# Evaporation yield of a line spike: a wrong attempt and its repair

**Model.** An Sb$_2^+$ ion hits a Ge target and leaves a straight track normal to the flat surface. I take these premises:

- At $t=0$ the heat $Q$ per track length sits on a line, with the same $Q$ at every depth of a half-space.
- The target starts at zero temperature, and no heat leaves through the surface. The temperature $T(r,t)$ then depends on the distance $r$ from the track and on time, but not on depth.
- The conductivity $k$ and the heat capacity are constant.
- The surface emits $A\,e^{-U/(k_BT)}$ atoms per area and time, with constant $A$ and $U$.

The yield $Y$ is the number of atoms emitted per ion:

$$Y=\int_0^\infty dt\int_0^\infty 2\pi r\,dr\;A\,e^{-U/(k_BT(r,t))}.$$

**Inputs.**

| Quantity | Value | Origin |
|---|---|---|
| $Q$ | 1.5 keV/nm | given |
| $k$ | 58 W/(m K) | compiled value for Ge, Ioffe Institute, temperature not stated; used as the constant $k$ |
| atoms per volume $n$ | 45 nm⁻³ | assumed |
| $U$ | 4 eV | assumed |
| $A$ | 10¹⁴ nm⁻² s⁻¹ | assumed |

I also assume the classical harmonic heat capacity, $3k_B$ per atom. The yields below are therefore those of the model.

## The attempt (wrong)

**This section contains an error, and its result is wrong.**

I need a heat capacity, and each atom of a classical harmonic solid has $c_a=3k_B$. So I write the heat equation as

$$c_a\,\frac{\partial T}{\partial t}=k\,\nabla^2T,\qquad c_a=3k_B. \tag{W}$$

Its line-source solution is

$$T=\frac{Q}{4\pi kt}\,\exp\!\left(-\frac{c_a r^2}{4kt}\right).$$

Integrating the emission over the surface and over time gives

$$Y_{\text{wrong}}=\frac{A k_B^2Q^2}{8\pi k\,c_a U^2}=\frac{A k_B Q^2}{24\pi k\,U^2}.$$

I work in eV, nm, s and K and enter bare numbers:

- $Q$ = 1500
- $k$ = 3.62 × 10¹¹
- $k_B$ = 8.62 × 10⁻⁵
- $U$ and $A$ as in the table

The result is $Y_{\text{wrong}}$ = 44.4, which I read as atoms per ion.

## The symptom

I repeat the calculation in metres. The same formula now returns 4.44 × 10²⁸. A count of atoms cannot depend on the unit of length, so I follow the units through the formula.

Without the heat capacity, the factor $A k_B^2Q^2/(kU^2)$ has the unit

$$\frac{1}{\mathrm{m^2\,s}}\cdot\frac{1}{\mathrm{K^2}}\cdot\frac{\mathrm{J^2}}{\mathrm{m^2}}\cdot\frac{\mathrm{m\,K\,s}}{\mathrm{J}}=\frac{\mathrm{J}}{\mathrm{m^3\,K}}.$$

Division by a quantity in J/(m³ K) gives a pure number. Division by $c_a$, in J/K, leaves 1/m³. My "yield" is a number per volume.

A look at the temperature on the track would not have warned me. At $r=0$ the solution gives $T=Q/(4\pi kt)$, which contains no heat capacity. The slip sits in the width of the spike: $kt/c_a$ should be an area, but it has the unit 1/m.

## The faulty line

The faulty line is (W). Its right side, $k\nabla^2T$, is the heat gained per **volume** and time. The left side must be the same quantity, so the factor before $\partial T/\partial t$ is the heat capacity per volume,

$$C=n\,c_a=3nk_B.$$

For the model target this is 1.86 J/(cm³ K).

## The mended derivation

**Temperature.** The heat equation is now

$$C\,\frac{\partial T}{\partial t}=k\left(\frac{\partial^2T}{\partial r^2}+\frac1r\frac{\partial T}{\partial r}\right),$$

and its solution for the line source is

$$T(r,t)=\frac{Q}{4\pi kt}\,\exp\!\left(-\frac{Cr^2}{4kt}\right).$$

The heat content confirms the prefactor:

$$\int_0^\infty C\,T\,2\pi r\,dr=C\cdot\frac{Q}{4\pi kt}\cdot\frac{4\pi kt}{C}=Q.$$

**New variable.** At fixed $t$ I set $u=Cr^2/(4kt)$. Then

$$2\pi r\,dr=\frac{4\pi kt}{C}\,du,\qquad \frac{U}{k_BT}=\beta t\,e^{u},\qquad \beta=\frac{4\pi kU}{k_BQ}.$$

The yield becomes

$$Y=\frac{4\pi kA}{C}\int_0^\infty du\int_0^\infty dt\;t\,e^{-\beta t e^{u}}.$$

The integrand is nonnegative, so I may integrate over time first.

**Time.** With $\int_0^\infty t\,e^{-bt}\,dt=1/b^2$ and $b=\beta e^u$, the inner integral is $e^{-2u}/\beta^2$.

**Surface.** The remaining integral is $\int_0^\infty e^{-2u}\,du=\tfrac12$. Hence

$$Y=\frac{2\pi kA}{C\beta^2}=\frac{2\pi kA}{C}\cdot\frac{k_B^2Q^2}{16\pi^2k^2U^2},$$

$$\boxed{Y=\frac{A\,k_B^2\,Q^2}{8\pi\,k\,C\,U^2}},\qquad C\ \text{per volume}.$$

Under these premises the yield is quadratic in $Q$: doubling $Q$ at fixed $A$, $U$, $k$ and $C$ multiplies $Y$ by 4.

**Which temperatures contribute.** I set $x=U/(k_BT)=\beta t e^u$. At fixed $u$,

$$t\,dt=\frac{e^{-2u}}{\beta^2}\,x\,dx,$$

so the emitted atoms are distributed in $x$ as $x\,e^{-x}\,dx$, whatever the value of $u$. The share emitted at $x<x_h$ is $1-(1+x_h)e^{-x_h}$. It equals one half at $x_h$ = 1.68. Small $x$ means high $T$, so half of the atoms leave from places hotter than

$$T_h=\frac{U}{k_Bx_h},$$

which is 2.77 × 10⁴ K here. The model therefore uses its constant $k$, $C$, $A$ and $U$ at temperatures above $T_h$ as well. This distribution contains no heat capacity either, so it could not have exposed the slip.

The curve falls through one half at $T_h$, and at twice that temperature it still stands at 0.21. Plotted is the share of the emitted atoms that leave from places hotter than $T$, with $U$ fixed at 4 eV.

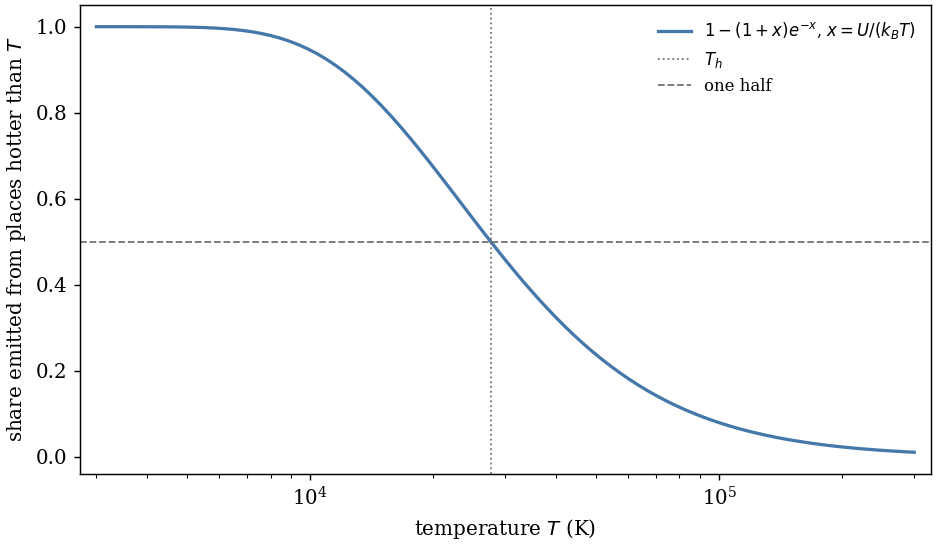

## Size of the error

With $C=3nk_B$ the mended formula gives

$$Y=\frac{A k_BQ^2}{24\pi\,n\,k\,U^2},$$

which is 0.987 atoms per ion for the model target.

The two results are related by

$$\frac{Y_{\text{wrong}}}{Y}=\frac{C}{c_a}=n.$$

This ratio has a unit, so the apparent error depends on the length unit in which the bare numbers were entered:

| Length unit | Number read as the yield | Mended yield | Apparent factor |
|---|---|---|---|
| nm | 44.4 | 0.987 | 45 |
| m | 4.44 × 10²⁸ | 0.987 | 4.50 × 10²⁸ |

In nanometres the slip overstates the yield by the number of atoms in one cubic nanometre. Dividing the wrong result by $n$ restores the mended one, because $c_a$ enters it as a single factor $1/c_a$.